\section{Limits and scaling of the depletion time in electrochemical migration}
\label{app:sand}

\subsection{Premises and conventions}

A film of binary electrolyte fills the gap $0<x<L$ between two facing metal pads. The cathode is at $x=0$ and the anode at $x=L$. Cations have charge number $z>0$, anions have charge number $-a$ with $a>0$, and the cation concentration is $c(x,t)$, with uniform initial value $c_0$. The solution is dilute, electrically neutral and at rest. All transport is along $x$, and the diffusivities $D_+$ and $D_-$ of the two ions are constants. Both electrodes exchange cations alone, with full current efficiency, and their positions are held fixed. A constant current density of magnitude $j$ flows through the film towards the cathode.

The onset time $t$ is defined by $c(0,t)=0$. Identifying this instant with the start of branched growth is a further premise; the diffusion problem itself supplies the time of depletion.

Let $\phi$ be the potential in units of $RT/F$ and $i$ the signed current density along $+x$, so that $i=-j$. Neutrality sets the anion concentration to $zc/a$. The Nernst--Planck fluxes are then
\begin{equation}
N_+=-D_+c_x-zD_+c\,\phi_x,\qquad
N_-=\frac{z}{a}\left(-D_-c_x+aD_-c\,\phi_x\right),
\end{equation}
where the subscript $x$ on $c$ and $\phi$ denotes a derivative. Inserting them in $i=F(zN_+-aN_-)$ gives
\begin{equation}
c\,\phi_x=-\frac{i/(zF)+(D_+-D_-)c_x}{zD_++aD_-}.
\end{equation}
Elimination of the potential from $N_+$ yields
\begin{equation}
N_+=-Dc_x+\frac{t_+\,i}{zF},\qquad
D=\frac{(z+a)D_+D_-}{zD_++aD_-},\qquad
t_+=\frac{zD_+}{zD_++aD_-}.
\label{eq:flux}
\end{equation}
Here $D$ is the salt diffusivity and $t_+$ the cation transference number. Neutrality makes $i$ independent of $x$, so cation conservation becomes $c_t=Dc_{xx}$. At both electrodes the cations carry the whole current, $N_+=i/(zF)$, and therefore
\begin{equation}
D\,c_x=q\quad\text{at }x=0\text{ and }x=L,\qquad
q=\frac{j(1-t_+)}{zF}.
\label{eq:bc}
\end{equation}
The gradient $c_x$ itself obeys the diffusion equation, starts at zero and equals $q/D>0$ at both ends. By the maximum principle it is nowhere negative, so the concentration is lowest at the cathode.

\subsection{Dimensional analysis}

The reduced problem contains $D$, $c_0$, $q$ and $L$. With amount of substance, length and time as independent dimensions, these four quantities and $t$ form two groups, chosen as
\begin{equation}
\theta=\frac{Dt}{L^2},\qquad
J=\frac{qL}{2Dc_0}=\frac{j(1-t_+)L}{2zFc_0D}.
\label{eq:groups}
\end{equation}
The onset time thus has the form $t=(L^2/D)\,\Theta(J)$.

If the gap is so wide that $L$ drops out, one group remains, $q^2t/(Dc_0^2)$, and it must equal a number. Dimensions alone then require
\begin{equation}
t\propto\frac{Dc_0^2}{q^2}.
\end{equation}
The exponents in $j$, $c_0$ and $D$ follow without solving the diffusion equation. The numerical factor and the range of $J$ require the solution.

\subsection{Solution for a finite gap}

Let $u=c_0-c$, and let $\hat u(x,s)$ be its Laplace transform in time. With $\kappa=\sqrt{s/D}$, the solution that satisfies Eq.~(\ref{eq:bc}) is
\begin{equation}
\hat u(x,s)=\frac{q}{Ds\kappa}\,
\frac{\sinh[\kappa(L/2-x)]}{\cosh(\kappa L/2)},\qquad
\hat u(0,s)=\frac{q}{\sqrt D\,s^{3/2}}\tanh\frac{\kappa L}{2}.
\label{eq:laplace}
\end{equation}
Two expansions are needed. For short times, $\tanh(\kappa L/2)=1+2\sum_{m\ge1}(-1)^m e^{-m\kappa L}$. The inverse transform of $s^{-3/2}e^{-b\sqrt s}$ is $2\sqrt t\,\mathrm{ierfc}[b/(2\sqrt t)]$, with
\begin{equation}
\mathrm{ierfc}(y)=\frac{e^{-y^2}}{\sqrt\pi}-y\,\mathrm{erfc}(y).
\end{equation}
Writing the surface loss as $u(0,t)=(qL/D)\,g(\theta)$, one obtains
\begin{equation}
g(\theta)=2\sqrt\theta\left[\frac1{\sqrt\pi}
+2\sum_{m=1}^{\infty}(-1)^m\,\mathrm{ierfc}\!\left(\frac{m}{2\sqrt\theta}\right)\right].
\label{eq:short}
\end{equation}

For long times, subtract the steady profile $c_0+(q/D)(x-L/2)$. The remainder has zero gradient at both ends and expands in cosines. Since
\begin{equation}
x-\frac L2=-\sum_{n\ \mathrm{odd}}\frac{4L}{n^2\pi^2}\cos\frac{n\pi x}{L},
\end{equation}
the same function is
\begin{equation}
g(\theta)=\frac12-\frac4{\pi^2}\sum_{n\ \mathrm{odd}}
\frac{e^{-n^2\pi^2\theta}}{n^2}.
\label{eq:long}
\end{equation}

Depletion occurs when $u(0,t)=c_0$, that is, when
\begin{equation}
2J\,g(\theta)=1.
\label{eq:onset}
\end{equation}
From Eq.~(\ref{eq:long}), $g$ rises strictly from 0 towards $1/2$. Equation~(\ref{eq:onset}) therefore has one root for $J>1$ and none for $J\le1$. The boundary $J=1$ defines the limiting current density
\begin{equation}
j_{\lim}=\frac{2zFc_0D}{(1-t_+)L},\qquad J=\frac{j}{j_{\lim}}.
\label{eq:jlim}
\end{equation}
Beyond the root, the same solution would give a negative surface concentration. The stated premises and a constant current are therefore incompatible after onset.

\subsection{Far above the limiting current}

For $J\to\infty$ the root moves to $\theta\to0$, where the first term of Eq.~(\ref{eq:short}) gives $4J\sqrt{\theta/\pi}=1$. Hence
\begin{equation}
\theta_S=\frac{\pi}{16J^2},\qquad
t_S=\pi D\left[\frac{zFc_0}{2j(1-t_+)}\right]^2 .
\label{eq:sand}
\end{equation}
This is the Sand time. The gap has cancelled, and the number left open by dimensional analysis is $q^2t_S/(Dc_0^2)=\pi/4$.

The leading correction comes from the anode, through the term $m=1$. To first order in that term, $\sqrt{\theta}=\sqrt{\theta_S}\,[1+2\sqrt\pi\,\mathrm{ierfc}(y)]$ with $y=1/(2\sqrt{\theta_S})=2J/\sqrt\pi$. Since $\mathrm{ierfc}(y)\to e^{-y^2}/(2\sqrt\pi\,y^2)$ for large $y$,
\begin{equation}
\frac{t}{t_S}=1+4\sqrt\pi\,\mathrm{ierfc}\!\left(\frac{2J}{\sqrt\pi}\right)+\dots
\simeq 1+\frac{\pi}{2J^2}\,e^{-4J^2/\pi}.
\label{eq:sandcorr}
\end{equation}
No power of $1/J$ appears alone: the correction is exponentially small in $J^2$. It is positive because cations released at the anode replenish the cathode.

\subsection{Just above the limiting current}

For $J\to1$ from above, the root moves to large $\theta$. Put $E=e^{-\pi^2\theta}$ and
\begin{equation}
\varepsilon=\frac{\pi^2}{8}\,\frac{J-1}{J}.
\end{equation}
Equations~(\ref{eq:long}) and (\ref{eq:onset}) become $\varepsilon=E+E^9/9+\dots$. Inversion gives $E=\varepsilon-\varepsilon^9/9+\dots$, and therefore
\begin{equation}
\theta=\theta_1+\frac{\varepsilon^8}{9\pi^2}+\dots,\qquad
\theta_1=\frac1{\pi^2}\ln\frac{8J}{\pi^2(J-1)}.
\label{eq:log}
\end{equation}
The onset time diverges logarithmically at the limiting current.

The sensitivity to current follows from the local exponent $p=-d\ln t/d\ln j$. Far above the limit, Eq.~(\ref{eq:sand}) gives $p=2$. Near it, Eq.~(\ref{eq:log}) gives
\begin{equation}
p\simeq\frac{1}{(J-1)\ln\{8J/[\pi^2(J-1)]\}},
\label{eq:p}
\end{equation}
which diverges as $J\to1$.

\subsection{Lower bounds and the crossover}

Both leading forms are lower bounds on the onset time. In Eq.~(\ref{eq:short}) the function $\mathrm{ierfc}$ is positive and decreasing, so the alternating sum is negative and $g<2\sqrt{\theta/\pi}$; this implies $\theta>\theta_S$. In the long-time series all omitted terms are positive, so $E<\varepsilon$ and $\theta>\theta_1$. Together,
\begin{equation}
\Theta(J)>\max(\theta_S,\theta_1),\qquad J>1.
\label{eq:bound}
\end{equation}

The crossover $J_c$ is defined by $\theta_S=\theta_1$. The difference $\theta_1-\theta_S$ is positive near $J=1$ and negative for large $J$. Its derivative,
\begin{equation}
\frac{d(\theta_1-\theta_S)}{dJ}=-\frac{1}{\pi^2J(J-1)}+\frac{\pi}{8J^3},
\end{equation}
vanishes if $8J^2-\pi^3J+\pi^3=0$. The discriminant $\pi^3(\pi^3-32)$ is negative because $\pi^3<32$, so the derivative keeps its sign and the crossing is unique. It lies at $J_c=$ 1.92. There the common value of the two forms falls below the root of Eq.~(\ref{eq:onset}) by 0.31 per cent.

The full root follows the logarithm $\theta_1$ below $J_c$ and the Sand form $\theta_S$ above it. The figure shows all three as reduced times $Dt/L^2$ against $J$, with $J_c$ as the vertical line; in these variables no other parameter has to be fixed.

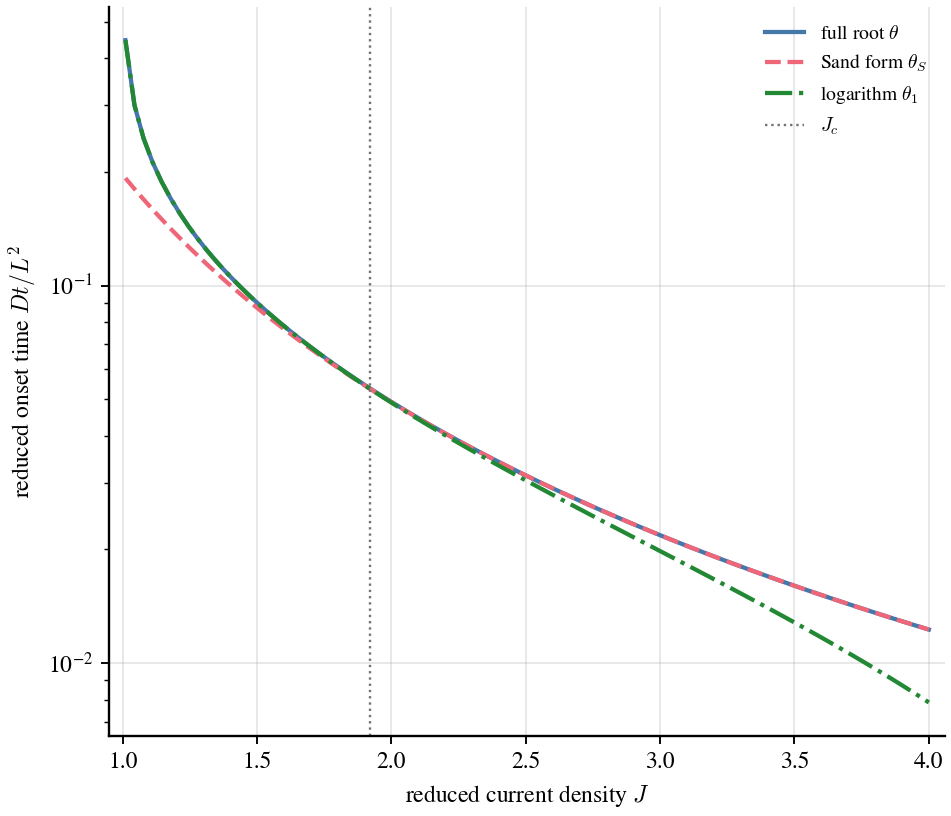

\subsection{Regimes of each parameter}

The function $\Theta(J)$ now gives the regimes of every parameter. Equation~(\ref{eq:flux}) supplies two combinations that prevent double counting of the diffusivities:
\begin{equation}
\frac{D}{1-t_+}=D_+\left(1+\frac za\right),\qquad
\frac{D}{(1-t_+)^2}=D_+\left(1+\frac za\right)\left(1+\frac{zD_+}{aD_-}\right).
\label{eq:combos}
\end{equation}
Consequently
\begin{equation}
J=\frac{jL}{2zFc_0D_+(1+z/a)},\qquad
t_S=\frac{\pi D_+}{4}\left(\frac{zFc_0}{j}\right)^2
\left(1+\frac za\right)\left(1+\frac{zD_+}{aD_-}\right).
\label{eq:ions}
\end{equation}

\paragraph{Current density.} For $j\le j_{\lim}$ there is no onset. Just above the limit Eq.~(\ref{eq:log}) holds, and for large $j$ the time falls as $j^{-2}$ with the correction of Eq.~(\ref{eq:sandcorr}). The crossover is at $j=J_cj_{\lim}$. In the Sand regime the charge passed per area before onset is $jt_S\propto1/j$, so a larger current leaves less charge before depletion.

\paragraph{Concentration.} Since $J\propto1/c_0$, define $c_*=Jc_0$, which does not depend on $c_0$. For small $c_0$ the time grows as $c_0^2$, with relative correction $(\pi c_0^2/2c_*^2)\exp(-4c_*^2/\pi c_0^2)$. As $c_0$ approaches $c_*$ from below, the leading time is
\begin{equation}
t\simeq\frac{L^2}{\pi^2D}\ln\frac{8c_*}{\pi^2(c_*-c_0)}.
\end{equation}
For $c_0\ge c_*$ there is no onset. The crossover is at $c_0=c_*/J_c$.

\paragraph{Gap.} The ratio $L_*=L/J=2Dc_0/q$ does not depend on $L$. Gaps with $L\le L_*$ do not deplete. Slightly wider gaps follow the logarithm with $J/(J-1)=L/(L-L_*)$. Wide gaps have the constant time $t_S$, with a correction exponentially small in $(L/L_*)^2$. The crossover is at $L=J_cL_*$. The diffusion length at the Sand time is tied to the same scale,
\begin{equation}
\sqrt{Dt_S}=\frac{\sqrt\pi}{4}\,L_* .
\label{eq:depth}
\end{equation}

\paragraph{Anion diffusivity.} Equation~(\ref{eq:ions}) shows that $J$, and with it the limiting current, does not contain $D_-$. The diffusion time does:
\begin{equation}
\frac{L^2}{D}=\frac{L^2}{D_+(1+z/a)}\left(1+\frac{zD_+}{aD_-}\right).
\end{equation}
At every $J>1$ the onset time therefore tends to a constant for large $D_-$, with relative correction $zD_+/(aD_-)$. For small $D_-$ it grows as $1/D_-$, with relative correction $aD_-/(zD_+)$. The crossover is at $aD_-=zD_+$, where $t_+=1/2$.

\paragraph{Cation diffusivity.} At fixed $D_-$ and small $D_+$, the Sand time is linear in $D_+$ with relative correction $zD_+/(aD_-)$. Above $D_+=aD_-/z$ it turns towards $D_+^2$. This growth ends because $J\propto1/D_+$: the crossover to the logarithm is at $D_+=D_*/J_c$, and onset disappears at $D_*=JD_+$.

\paragraph{Transference number.} The scaling depends on what is held fixed. At fixed $D$, $t_S\propto(1-t_+)^{-2}=1+2t_++\dots$ for small $t_+$, and a finite gap ceases to deplete once $1-t_+\le2zFc_0D/(jL)$. At fixed $D_+$, a change of $t_+$ through $D_-$ gives $t\propto(1-t_+)^{-1}=1+t_++\dots$ and leaves $J$ unchanged.

\paragraph{Charge numbers.} Let $\rho=z/a$ and $r=D_-/D_+$ at fixed $a$. The Sand time contains $\rho^2(1+\rho)(1+\rho/r)$. This is $\rho^2[1+\rho(1+1/r)+\dots]$ for small $\rho$ and $(\rho^4/r)[1+(1+r)/\rho+\dots]$ for large $\rho$, with crossovers at $\rho=1$ and $\rho=r$. Because $J\propto1/[\rho(1+\rho)]$, the large-$\rho$ form applies as long as $J$ stays above $J_c$.

\subsection{Numbers for lead ions between solder pads}

The conditions are Pb$^{2+}$ at 2 mM and a current density of 2 mA/cm$^2$. The film is a model electrolyte with an assumed anion valence $a=$ 1 and assumed diffusivities $D_+=$ 10⁻⁹ m$^2$/s and $D_-=$ 2 × 10⁻⁹ m$^2$/s. The resulting times belong to this model. Equation~(\ref{eq:flux}) gives $D=$ 1.50 × 10⁻⁹ m$^2$/s and $t_+=$ 0.500, so the model sits at the crossover $aD_-=zD_+$. The Sand time is
\begin{equation}
t_S=\text{1.75 s}.
\end{equation}
The charge passed by then is 3.51 mC/cm$^2$, and the diffusion length is 51.3 $\mu$m. The smallest gap that can deplete is bounded by $L_*=$ 0.116 mm. An assumed gap of 0.1 mm lies below this bound and has no onset at the stated current.

Four wider assumed gaps give the following roots of Eq.~(\ref{eq:onset}).

\begin{center}
\begin{tabular}{cccc}
\hline
$L$ (mm) & $J$ & $t$ (s) & $t/t_S-1$ \\
\hline
0.12 & 1.04 & 3.05 & 0.74 \\
0.15 & 1.30 & 1.93 & 0.098 \\
0.20 & 1.73 & 1.77 & 0.0093 \\
0.30 & 2.59 & 1.75 & 3.9 × 10⁻⁵ \\
\hline
\end{tabular}
\end{center}

In the narrowest gap of the table, Eq.~(\ref{eq:p}) gives the local exponent $p=$ 8.7, against 2 in the Sand regime. The onset there responds more strongly to a small relative change of current.

For the widest gap of the table, the limits and crossovers, each taken with the other parameters fixed, are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Boundary of onset & Crossover $J=J_c$ \\
\hline
$j$ (mA/cm$^2$) & 0.772 & 1.48 \\
$c_0$ (mM) & 5.18 & 2.70 \\
$L$ (mm) & 0.116 & 0.222 \\
$D_+$ (m$^2$/s) & 2.59 × 10⁻⁹ & 1.35 × 10⁻⁹ \\
\hline
\end{tabular}
\end{center}

Onset requires $j$ and $L$ above their boundaries, and $c_0$ and $D_+$ below theirs. The turn from linear to quadratic growth in $D_+$ lies at 1.00 × 10⁻⁹ m$^2$/s, below the crossover in the last row by a factor of 1.35. In this gap the logarithmic regime therefore begins before $D_+$ has grown by more than that factor beyond the turn. The stated current and concentration lie on the Sand side of the crossover, and the onset time of the model is set by $t_S$ with the correction listed for that gap.